# Tikhonov resolution limit for a pre-anneal Al profile

## 1. Model and scales

Let $x(z)$ be the Al fraction on the group-III sublattice of a planar AlGaAs stack, and $C=x_b-x$ its deficit below a known barrier value $x_b$. Premises:

- The anneal obeys $\partial_tC=D\,\partial_z^2C$ for a time $t$, with known, constant $D$.
- The domain is periodic and long enough for mode sums to become integrals, with $C(k)=\int C(z)e^{-ikz}dz$.
- The measured profile $M$ carries additive, zero-mean noise, independent between samples, of standard deviation $\sigma$ at spacing $h$.

Each mode decays separately:

$$M(k)=G(k)\,C_0(k)+n(k),\qquad G=e^{-Dtk^2}.$$

The estimate $\hat C_0$ of the pre-anneal profile minimises

$$\|GC_0-M\|^2+\alpha\|C_0\|^2,\qquad \alpha>0,$$

with both norms $L^2$ over $z$.

**Dimensions.** Both norms have the same unit, so $\alpha$ is a pure number. $D$ and $t$ enter through one length. Define

$$\ell=\sqrt{Dt},\qquad q=k\ell,\qquad \Lambda=\ln(1/\alpha).$$

In the continuum problem every resolution length is therefore $\ell$ times a function of $\alpha$. A layer width $w$, an instrument blur $s$, the spacing $h$ and a solver's step count $N$ add the groups $w/\ell$, $s/\ell$, $h/\ell$ and $N$.

**Model stack.** Take $x_b$ = 0.3, $t$ = 3600 s and $h$ = 0.5 nm, with an assumed $D$ = 10⁻¹⁷ cm²/s and an assumed $\sigma$ = 0.001. Then $\ell$ = 1.90 nm. All numbers below belong to this model.

## 2. Filter, gain and crossover

By Parseval's theorem the functional separates into terms $|GC_0-M|^2+\alpha|C_0|^2$. Each is stationary, and minimal, at $G(GC_0-M)+\alpha C_0=0$. Hence

$$\hat C_0=WM=RC_0+Wn,\qquad W=\frac{G}{G^2+\alpha},\qquad R=\frac{G^2}{G^2+\alpha}.$$

$W$ is the noise gain and $R$ the fraction of each mode recovered. Inserting $G=e^{-q^2}$,

$$W=\frac{1}{2\sqrt\alpha\,\cosh(q^2-\Lambda/2)},\qquad R=\frac{1}{1+e^{2q^2-\Lambda}}.$$

Since $\cosh\ge1$,

$$W\le\frac1{2\sqrt\alpha}.$$

Equality needs $G^2=\alpha$, where also $R=1/2$. For $\alpha<1$ this happens at the crossover

$$\boxed{k_c=\sqrt{\frac{\ln(1/\alpha)}{2Dt}}},\qquad q_c=k_c\ell=\sqrt{\Lambda/2}.$$

**Regimes in $k$.** Geometric series give

- $G^2\gg\alpha$: $W=G^{-1}(1-\alpha/G^2+\dots)$. The diffusion is undone.
- $G^2\ll\alpha$: $W=(G/\alpha)(1-G^2/\alpha+\dots)$. The mode is suppressed.

At the crossover $dR/dq=-q_c$. The tangent there falls from 1 to 0 over $\Delta q=1/q_c$, so the relative width of the edge is $\Delta k/k_c=2/\Lambda$.

**Regimes in $\alpha$.** As $\alpha\to0$ the edge becomes a step. As $\alpha\to1$ from below, put $\epsilon=1-\alpha$, so that $\Lambda=\epsilon+\epsilon^2/2+\dots$ and

$$q_c=\sqrt{\epsilon/2}\,\left(1+\epsilon/4+\dots\right).$$

For $\alpha>1$ there is no crossover: $R<1/2$ at every $k$, and the largest gain is $1/(1+\alpha)$, at $k=0$.

## 3. Noise fixes $\alpha$

Suppose the samples of $C_0$ are independent of each other and of the noise, with zero mean and standard deviation $\sigma_C$. The spectral densities of signal and noise are then flat, $h\sigma_C^2$ and $h\sigma^2$. The error spectrum is

$$E=h\left[(1-R)^2\sigma_C^2+W^2\sigma^2\right]=h\,\frac{\alpha^2\sigma_C^2+G^2\sigma^2}{(G^2+\alpha)^2},$$

$$\frac{\partial E}{\partial\alpha}=\frac{2hG^2(\alpha\sigma_C^2-\sigma^2)}{(G^2+\alpha)^3}.$$

The derivative changes from negative to positive at the same point for every mode, $\alpha=\sigma^2/\sigma_C^2$. With this choice and $\sigma<\sigma_C$,

$$k_c=\sqrt{\frac{\ln(\sigma_C/\sigma)}{Dt}},$$

the wavenumber at which the diffused signal $G\sigma_C$ equals the noise $\sigma$.

An assumed $\sigma_C$ = 0.1 gives $\alpha$ = 1.00 × 10⁻⁴, $\Lambda$ = 9.21 and $k_c$ = 1.13 nm⁻¹. The peak gain is 50 and the relative edge width is 0.217.

**Averaging.** The mean of $m$ independent scans has $\sigma^2/m$ in place of $\sigma^2$. Thus $\Lambda\to\Lambda+\ln m$, and $k_c$ grows by the factor $\sqrt{1+\ln m/\Lambda}$. For $m$ = 100 the factor is 1.22. Doubling $k_c$ takes $\alpha\to\alpha^4$, that is $m=\alpha^{-3}$ = 1.00 × 10¹² scans.

## 4. Resolution length

A thin sheet of unit area is recovered as $r(z)=\frac1{2\pi}\int R\,e^{ikz}dk$. Define the resolution length as area over peak height:

$$\delta=\frac{R(k=0)}{r(0)}=\frac{\pi\ell}{(1+\alpha)\,I},\qquad I(\Lambda)=\int_0^\infty R\,dq.$$

The same definition applied to $G$ gives the width in the unprocessed data, $\delta_0=2\sqrt\pi\,\ell$.

**Small $\alpha$.** With $u=2q^2$, $I$ is a Fermi integral:

$$I=\frac1{2\sqrt2}\int_0^\infty\frac{u^{-1/2}\,du}{1+e^{u-\Lambda}}.$$

For $\Lambda\gg1$ the Sommerfeld expansion reads

$$\int_0^\infty\frac{\phi(u)\,du}{1+e^{u-\Lambda}}=\int_0^\Lambda\phi\,du+\frac{\pi^2}{6}\phi'(\Lambda)+\dots$$

With $\phi=u^{-1/2}$, and with $\alpha=e^{-\Lambda}$ dropped beside powers of $1/\Lambda$,

$$I=q_c\left(1-\frac{\pi^2}{24\Lambda^2}+\dots\right),\qquad \delta=\frac{\pi}{k_c}\left(1+\frac{\pi^2}{24\Lambda^2}+\dots\right).$$

To leading order the sharpening is $\delta_0/\delta=\sqrt{2\Lambda/\pi}$, independent of $Dt$.

**Large $\alpha$.** Integrate $R=G^2/\alpha-G^4/\alpha^2+\dots$ term by term:

$$I=\sqrt{\frac\pi8}\left(\frac1\alpha-\frac1{\sqrt2\,\alpha^2}+\dots\right),\qquad \delta=\sqrt2\,\delta_0\left(1-\frac{1-1/\sqrt2}{\alpha}+\dots\right).$$

In this limit $W\propto G$: the filter diffuses the data a second time.

**Break-even.** The $\alpha$-derivative of $(1+\alpha)R$ is $G^2(G^2-1)/(G^2+\alpha)^2\le0$, so $\delta$ rises monotonically with $\alpha$. It passes $\delta_0$ once, at the numerical root $\alpha_b$ = 0.353. For $\alpha_b<\alpha<1$ a crossover exists, yet the recovered sheet is wider than the measured one.

The resolution length $\delta$ from quadrature is compared in the figure with its leading term $\pi/k_c$ and with the unprocessed width $\delta_0$, at fixed $\ell$ = 1.90 nm. The leading term follows $\delta$ closely at small $\alpha$ but overestimates it near $\alpha_b$, where $\delta$ crosses $\delta_0$. Resolution improves only slowly: lowering $\alpha$ from 10⁻² to 10⁻⁸ takes $\delta$ from 3.98 nm to 1.97 nm.

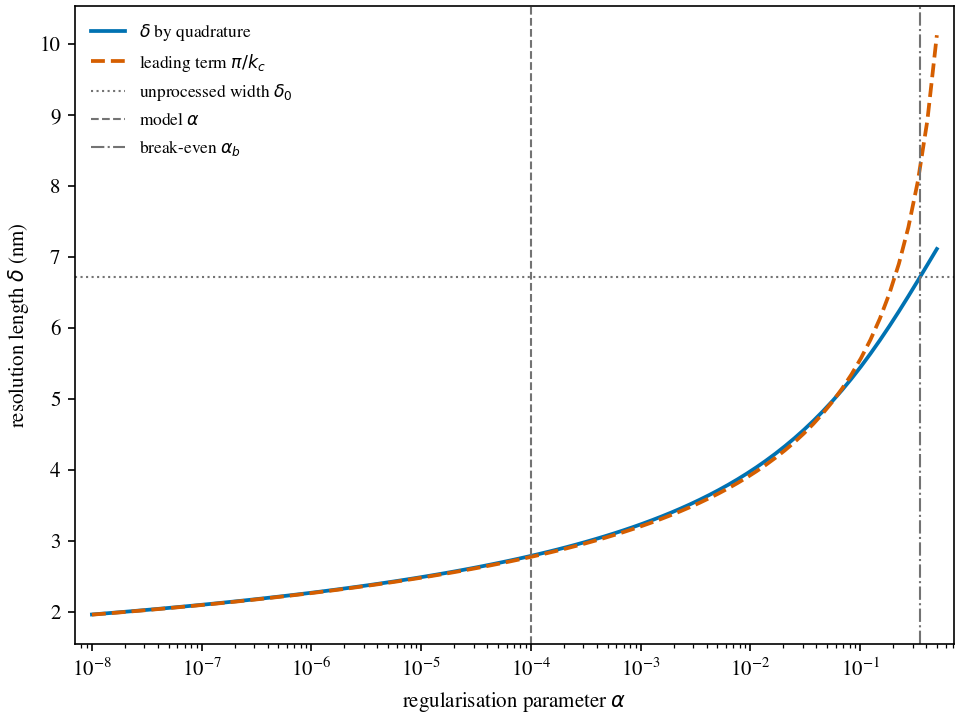

**Model.** Here $\delta_0$ = 6.73 nm and $\delta$ = 2.79 nm, a sharpening by 2.41.

At leading order, and with $\alpha$ from Section 3, a target length $\delta_*$ requires

$$\ln\frac{\sigma_C}{\sigma}\ge\frac{\pi^2Dt}{\delta_*^2}.$$

To reach $\delta_*$ = 2 nm, either shorten the anneal to 1870 s or lower the noise to $\sigma$ = 1.4 × 10⁻⁵. The admissible time goes as $\delta_*^2$, while the admissible noise falls exponentially in $1/\delta_*^2$.

## 5. Noise in the recovered profile

Take $\pi/h\gg k_c$ and $h\ll\ell$, and extend the integral over modes to infinity. The variance of the filtered noise is

$$\sigma_r^2=\frac{\sigma^2h}{\pi}\int_0^\infty W^2dk.$$

Since $W^2=R(1-R)/\alpha=\alpha^{-1}\,\partial R/\partial\Lambda$,

$$\sigma_r^2=\frac{\sigma^2h}{\pi\alpha\ell}\,\frac{dI}{d\Lambda}.$$

Differentiating the two expansions of $I$ gives

$$\sigma_r^2=\frac{\sigma^2h}{4\pi\alpha\ell q_c}\left(1+\frac{\pi^2}{8\Lambda^2}+\dots\right)\qquad(\Lambda\gg1),$$

$$\sigma_r^2=\frac{\sigma^2h}{\sqrt{8\pi}\,\alpha^2\ell}\left(1-\frac{\sqrt2}{\alpha}+\dots\right)\qquad(\alpha\gg1).$$

For $\Lambda\gg1$, $W^2$ is a peak of width of order $1/q_c$ around $q_c$. The recovered noise is then a ripple of wavelength $2\pi/k_c\approx2\delta$.

The table varies $\alpha$ at fixed $\ell$ and $h$. The series column is the small-$\alpha$ form with its first correction, and the last column is by quadrature.

| $\alpha$ | $k_c$ (nm⁻¹) | $\delta$, quadrature (nm) | $\delta$, series (nm) | peak gain | $\sigma_r/\sigma$ |
|---|---|---|---|---|---|
| 10⁻² | 0.800 | 3.984 | 4.004 | 5 | 1.22 |
| 1.00 × 10⁻⁴ | 1.13 | 2.792 | 2.791 | 50 | 9.97 |
| 10⁻⁶ | 1.39 | 2.273 | 2.273 | 500 | 89.6 |
| 10⁻⁸ | 1.60 | 1.967 | 1.966 | 5000 | 833 |

From the first row to the last, $\delta$ shrinks by a factor 2.03 and the noise grows by a factor 683.

## 6. Layer width

A GaAs well has $C_0=x_b$ for $|z|<w/2$ and zero outside. Without noise, the recovered fraction of its depth at the centre is

$$p=\frac2\pi\int_0^\infty R\,\frac{\sin(kw/2)}{k}\,dk.$$

With $G$ in place of $R$ this gives the unprocessed fraction, $p_0=\operatorname{erf}(w/4\ell)$.

**Thin well.** Expand the sine:

$$p=\frac{w}{(1+\alpha)\,\delta}\left(1-\frac{\langle k^2\rangle w^2}{24}+\dots\right),\qquad \langle k^2\rangle=\frac{\int_0^\infty k^2R\,dk}{\int_0^\infty R\,dk}.$$

The Sommerfeld expansion with $\phi=u^{1/2}$ gives $\langle k^2\rangle=\tfrac13k_c^2\,(1+\pi^2/6\Lambda^2+\dots)$. At leading order the recovered height measures the product $x_bw$. Width and depth separate at relative order $(k_cw)^2$.

**Wide well.** Write $p$ as the imaginary part of the principal value of $\pi^{-1}\int_{-\infty}^{\infty}R\,e^{iqw/2\ell}\,dq/q$, and close the contour in the upper half-plane. The origin contributes $1/(1+\alpha)$.

$R$ has poles where $2q^2=\Lambda+i\pi(2j+1)$, $j$ an integer, with residues $-1/(4q)$. The upper pair nearest the real axis is $q_p=\sqrt{(\Lambda+i\pi)/2}$ and $-q_p^*$. Their contributions are complex conjugates, so

$$p=\frac1{1+\alpha}-\operatorname{Re}\frac{e^{iq_pw/2\ell}}{q_p^2}+\dots$$

The correction oscillates and decays with the distance $w/2$ from the interfaces, over a length $\xi=\ell/\operatorname{Im}q_p$. For $\Lambda\gg1$, $q_p\approx q_c+i\pi/(4q_c)$, so

$$\xi\approx\frac{4q_c\ell}{\pi},\qquad \frac\xi\delta\approx\frac{2\Lambda}{\pi^2}.$$

Lowering $\alpha$ therefore narrows the central peak and lengthens the ringing. In the model $\xi$ = 5.26 nm.

**Crossover.** The leading thin and wide terms are equal at $w=\delta$.

| $w$ (nm) | $p_0$ | $p$, quadrature | $p$, two-term form |
|---|---|---|---|
| 1 | 0.148 | 0.352 | 0.352 (thin) |
| 6 | 0.736 | 1.163 | 1.116 (wide) |
| 18 | 0.999 | 1.032 | 1.031 (wide) |

The middle row has $p>1$. Its recovered Al fraction at the centre is $x_b(1-p)$ = −0.049, so the minimiser does not preserve $x\ge0$.

## 7. Anneal time against instrument blur

Let the instrument convolve the profile with a normalised Gaussian of standard deviation $s$ before the noise is added. Including its transform $e^{-k^2s^2/2}$ in $G$ replaces $\ell^2$ by $Dt+s^2/2$:

$$k_c=\sqrt{\frac{\Lambda}{2Dt+s^2}}.$$

The two variances are equal at $t_s=s^2/2D$.

- $t\ll t_s$: $k_c=(\sqrt\Lambda/s)\,(1-Dt/s^2+\dots)$. The instrument sets the limit.
- $t\gg t_s$: $k_c=\sqrt{\Lambda/2Dt}\;(1-s^2/4Dt+\dots)$. The anneal sets the limit.

An assumed $s$ = 1 nm gives $t_s$ = 500 s and lowers $k_c$ to 1.06 nm⁻¹.

## 8. Grid and time step of the solver

Return to $s=0$. A solver builds the filter from its own decay factor $G_m>0$, while the data contain $G$. The recovered fraction becomes

$$T=\frac{G_mG}{G_m^2+\alpha}\le\frac{G}{2\sqrt\alpha}.$$

For $k>k_c$, $G<\sqrt\alpha$ and so $T<1/2$. At fixed $\alpha$, no choice of $G_m$ moves the half-recovery point beyond $k_c$.

Let $\eta=\ln(G_m/G)$. Where $G_m^2\gg\alpha$, $T\approx e^{-\eta}$. At $k_c$, $T=1/(2\cosh\eta)$.

**Three-point Laplacian, continuous time.** Here $k^2$ is replaced by $(4/h^2)\sin^2(kh/2)$. The condition $G_m^2=\alpha$ gives an apparent crossover $k_h$:

$$k_h=\frac2h\arcsin\frac{k_ch}{2}=k_c\left(1+\frac{k_c^2h^2}{24}+\dots\right),\qquad \eta(k_c)=\frac{\Lambda^2h^2}{48\,\ell^2}+\dots$$

For $k_ch>2$ there is no solution: $G_m^2>\alpha$ for every grid mode, and the gain peaks at $k=\pi/h$. On the model grid $k_ch$ = 0.566, $k_h/k_c$ = 1.014 and $\eta(k_c)$ = 0.121.

**Backward Euler, $N$ equal steps, continuous space.** Now $G_m=(1+q^2/N)^{-N}$, and the apparent crossover is

$$q_N=\sqrt{N\left(e^{\Lambda/2N}-1\right)}.$$

- $N\gg\Lambda/2$: $q_N=q_c\,(1+\Lambda/8N+\dots)$.
- $N\ll\Lambda/2$: $q_N=\sqrt N\,\alpha^{-1/(4N)}\,(1-\tfrac12\alpha^{1/(2N)}+\dots)$.

With few steps the apparent crossover grows as a power of $1/\alpha$, although the bound on $T$ still holds. The mismatch $\eta=q^2-N\ln(1+q^2/N)$ increases with $q$. From $\ln(1+y)\ge y-y^2/2$ for $y\ge0$,

$$\eta\le\frac{\Lambda^2}{8N}\qquad(k\le k_c),$$

and the bound is the leading term of $\eta(k_c)$ at large $N$. A small amplitude error across the band thus needs $N\gg\Lambda^2/8$, a factor $\Lambda$ more than a small shift of the crossover needs.

With $N$ = 10 the model gives $q_N/q_c$ = 1.13, while the recovered fraction at $k_c$ drops from $1/2$ to 0.370. To keep $\eta$ below 0.1 across the band, $N$ = 107 steps suffice.

## 9. Crossovers

| Parameter | Crossover | Below | Above |
|---|---|---|---|
| $k$ | $k_c$ | mode recovered | mode suppressed |
| $\alpha$ | $\alpha_b$ | sharpening, $\delta\to\pi/k_c$ | broadening, $\delta\to\sqrt2\,\delta_0$ |
| $w$ | $\delta$ | area recovered | depth recovered |
| $t$ | $s^2/2D$ | $k_c\to\sqrt\Lambda/s$ | $k_c\propto t^{-1/2}$ |
| $h$ | $2/k_c$ | apparent crossover $k_h$ exists | no apparent crossover; gain peaks at $\pi/h$ |
| $N$ | $\Lambda/2$ | $q_N\propto\alpha^{-1/(4N)}$ | $q_N\to\sqrt{\Lambda/2}$ |